Isothermal working time of an autocatalytic adhesive

An epoxy layer between two wafers can be sheared during alignment until it gels. This section derives the time available at constant temperature when the curing reaction is accelerated by its own product. The result follows from a rate law with two constants and from the conversion at which the layer gels.

1. Premises and conventions

The conversion α is the fraction of the initial epoxide groups that have reacted. Time t starts when the layer has zero conversion, so α(0) = 0. The layer is gelled when α reaches a fixed gel conversion α_g, with 0 < α_g < 1. The working time t_g is defined by α(t_g) = α_g.

The rate law rests on the following premises.

(a) Temperature and composition are uniform through the layer, the temperature is constant in time, and the volume does not change.

(b) Every reacted epoxide group produces one hydroxyl group. No hydroxyl is present at t = 0, and none is consumed later.

(c) Epoxide groups react through two parallel channels. The first has a rate proportional to the epoxide concentration [E]. The second has a rate proportional to the product of [E] and the hydroxyl concentration [OH]. No other concentration enters the rate.

(d) The rate coefficients of both channels keep their values from α = 0 to α = α_g.

Let E₀ be the initial epoxide concentration. The definition of α and premise (b) give

[E] = E₀(1 − α),   [OH] = E₀α.

Premise (c), with coefficients k_a and k_b, reads

−d[E]/dt = (k_a + k_b[OH])[E].

Inserting the two concentrations gives

E₀ dα/dt = (k_a + k_b E₀α) E₀(1 − α).

Division by E₀, with the abbreviations k₁ = k_a and k₂ = k_b E₀, yields

dα/dt = f(α),   f(α) = (k₁ + k₂α)(1 − α).   (1)

Both k₁ and k₂ have the unit s⁻¹. Premises (a) and (d) make them constants during the hold. The derivation takes k₁ > 0 and k₂ ≥ 0.

2. From the rate law to an integral

The gel conversion must first be shown to be reached. On the closed interval from 0 to α_g both factors of f are positive, because k₁ > 0 and α_g < 1. The function f is continuous there, so it has a smallest value m > 0. As long as α has not passed α_g, its rate is at least m, and therefore α ≥ mt. Conversion thus reaches α_g no later than t = α_g/m.

Since dα/dt > 0 on this interval, α increases strictly with t up to t_g. The function α(t) therefore has an inverse t(α), whose derivative is the reciprocal of the rate:

dt/dα = 1/f(α).

Integration from the initial state, α = 0 at t = 0, to the gel state, α = α_g at t = t_g, gives

t_g = ∫₀^α_g dα / [(k₁ + k₂α)(1 − α)].   (2)

3. Partial fractions

The integrand is split by seeking constants A and B such that

1/[(k₁ + k₂α)(1 − α)] = A/(k₁ + k₂α) + B/(1 − α).

Multiplication by the common denominator gives

1 = A(1 − α) + B(k₁ + k₂α).

This is an identity between polynomials of first degree in α, so it may be evaluated at any two values of α. At α = 1 it gives

B = 1/(k₁ + k₂).

At α = 0 it gives A + Bk₁ = 1, and hence

A = 1 − k₁/(k₁ + k₂) = k₂/(k₁ + k₂).

The integrand is therefore

1/f(α) = [1/(k₁ + k₂)] · [k₂/(k₁ + k₂α) + 1/(1 − α)].   (3)

Recombining the bracket confirms the split: its numerator is k₂(1 − α) + k₁ + k₂α = k₁ + k₂, which cancels the prefactor.

4. The working time

The two terms of equation (3) are integrated separately. In the first, the numerator k₂ is the derivative of the denominator, so

∫₀^α_g k₂ dα/(k₁ + k₂α) = ln(k₁ + k₂α_g) − ln k₁ = ln[(k₁ + k₂α_g)/k₁].

In the second, the derivative of the denominator is −1, which gives a minus sign:

∫₀^α_g dα/(1 − α) = −ln(1 − α_g).

The logarithms have positive arguments throughout. Adding the two results and dividing by k₁ + k₂ gives

t_g = [1/(k₁ + k₂)] ln{(k₁ + k₂α_g)/[k₁(1 − α_g)]}.   (4)

This is the isothermal working time. The argument of the logarithm is a ratio of two rates and has no unit; the prefactor supplies the unit of time.

Two limits follow. For k₂ = 0 the factor k₁ cancels inside the logarithm, and

t_g = −ln(1 − α_g)/k₁ ≡ t₀.   (5)

This is the first-order result without autocatalysis. For k₂ > 0 the integrand of equation (2) is smaller than its k₂ = 0 value at every α between 0 and α_g, so t_g < t₀.

For fixed k₂ > 0 and k₁ → 0 the prefactor tends to 1/k₂, while the argument of the logarithm grows without bound. The working time then diverges. Equation (1) shows the reason: with k₁ = 0 the rate vanishes at α = 0, and the second channel has no hydroxyl with which to start.

5. Conversion consumed by an alignment hold

The upper limit α_g in equation (2) can be replaced by any conversion α between 0 and α_g. The time needed to reach it then satisfies

exp[(k₁ + k₂)t] = (k₁ + k₂α)/[k₁(1 − α)].

Write X = exp[(k₁ + k₂)t]. Multiplying out gives

k₁X − k₁Xα = k₁ + k₂α.

Collecting the terms in α gives

k₁(X − 1) = α(k₁X + k₂),

and therefore

α(t) = k₁(X − 1)/(k₁X + k₂),   X = exp[(k₁ + k₂)t].   (6)

At t = 0, X = 1 and α = 0, as required.

Let the alignment hold last a time t_h < t_g, and let α_h = α(t_h) be the conversion at its end. The time left at the same temperature is the integral of 1/f from α_h to α_g. Using equation (3) between these limits gives

t_left = [1/(k₁ + k₂)] ln{(k₁ + k₂α_g)(1 − α_h)/[(k₁ + k₂α_h)(1 − α_g)]}.   (7)

The integral from 0 to α_g is the sum of the integrals from 0 to α_h and from α_h to α_g. Consequently t_left = t_g − t_h.

6. The moment of fastest cure

Differentiating f with respect to α gives

df/dα = k₂(1 − α) − (k₁ + k₂α) = k₂ − k₁ − 2k₂α.

If k₂ ≤ k₁, this is negative for every α > 0, and the rate falls from the start. If k₂ > k₁, it changes from positive to negative at

α* = (k₂ − k₁)/(2k₂),   (8)

so the rate has its maximum there. At this conversion

k₁ + k₂α* = (k₁ + k₂)/2,   1 − α* = (k₁ + k₂)/(2k₂).

The product of these factors is the greatest rate, f(α*) = (k₁ + k₂)²/(4k₂). Their ratio, divided by k₁, is k₂/k₁. Equation (4), with α* in place of α_g, then gives the time of fastest cure:

t* = ln(k₂/k₁)/(k₁ + k₂).   (9)

If α* < α_g, this time falls within the working time.

7. Sensitivity to the rate constants

Define the logarithmic sensitivities

S₁ = (k₁/t_g) ∂t_g/∂k₁,   S₂ = (k₂/t_g) ∂t_g/∂k₂.

To first order, a small relative change of k₁ changes t_g by S₁ times that relative change, and likewise for k₂.

Let L be the logarithm in equation (4), so that t_g = L/(k₁ + k₂). Its derivatives are

∂L/∂k₁ = 1/(k₁ + k₂α_g) − 1/k₁ = −k₂α_g/[k₁(k₁ + k₂α_g)],

∂L/∂k₂ = α_g/(k₁ + k₂α_g).

The prefactor 1/(k₁ + k₂) has the derivative −1/(k₁ + k₂)² with respect to either constant. The product rule, followed by multiplication by k₁/t_g or k₂/t_g, gives

S₁ = −k₁/(k₁ + k₂) − w,   S₂ = −k₂/(k₁ + k₂) + w,   (10)

with

w = k₂α_g/[(k₁ + k₂α_g)L].

The sum is S₁ + S₂ = −1. This agrees with the units: multiplying both rate constants by the same factor divides the working time by that factor.

The sensitivity to the gel conversion follows directly from equation (2):

∂t_g/∂α_g = 1/f(α_g).   (11)

8. Numerical illustration: a room-temperature alignment hold

Consider a model epoxy layer held at 295 K while two wafers are aligned. At this temperature the assumed rate constants are k₁ = 2 × 10⁻⁶ s⁻¹ and k₂ = 10⁻⁴ s⁻¹, and the assumed gel conversion is α_g = 0.6. The hold lasts 7200 s and starts at zero conversion. The results below belong to this model.

The sum of the rate constants is

k₁ + k₂ = 1.02 × 10⁻⁴ s⁻¹.

The argument of the logarithm in equation (4) is

(k₁ + k₂α_g)/[k₁(1 − α_g)] = 77.5,

and its logarithm is L = 4.35. The working time is therefore

t_g = L/(k₁ + k₂) = 4.26 × 10⁴ s = 11.8 h.

Without the autocatalytic channel, equation (5) would give t₀ = 127 h, which is 10.7 times as long.

For the hold, X = exp[(k₁ + k₂)t_h] = 2.08. Equation (6) gives the conversion at its end as α_h = 0.0208. This is below the gel conversion, so the layer has not gelled when the hold ends. Equation (7) gives the time left at the same temperature as 9.85 h.

The rate peaks at α* = 0.490, after t* = 10.7 h. The peak therefore comes after the hold and before gelation. The rate at the peak is 13.0 times the initial rate k₁.

The conversion α is plotted against time up to gelation at α_g = 0.6, for k₁ = 2 × 10⁻⁶ s⁻¹ and k₂ = 10⁻⁴ s⁻¹, together with the case k₂ = 0 at the same k₁. With autocatalysis the curve starts slowly and steepens until the marked time of fastest cure, shortly before the layer gels. Without it, the conversion reaches only 0.082 in the same time.

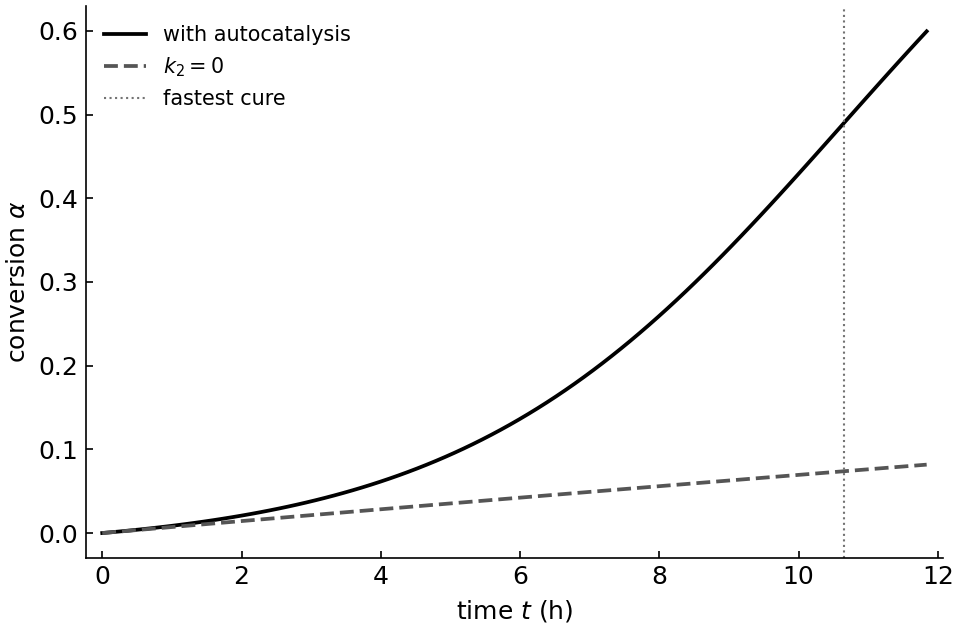

The sensitivities from equation (10) are S₁ = −0.242 and S₂ = −0.758. For these parameters a small relative error in k₂ changes the working time more than the same relative error in k₁. By equation (11), raising the gel conversion by a small amount δ lengthens the working time by δ times 11.2 h, to first order in δ.

The model layer thus has a working time of 11.8 h at 295 K, of which the alignment hold uses 16.9 %.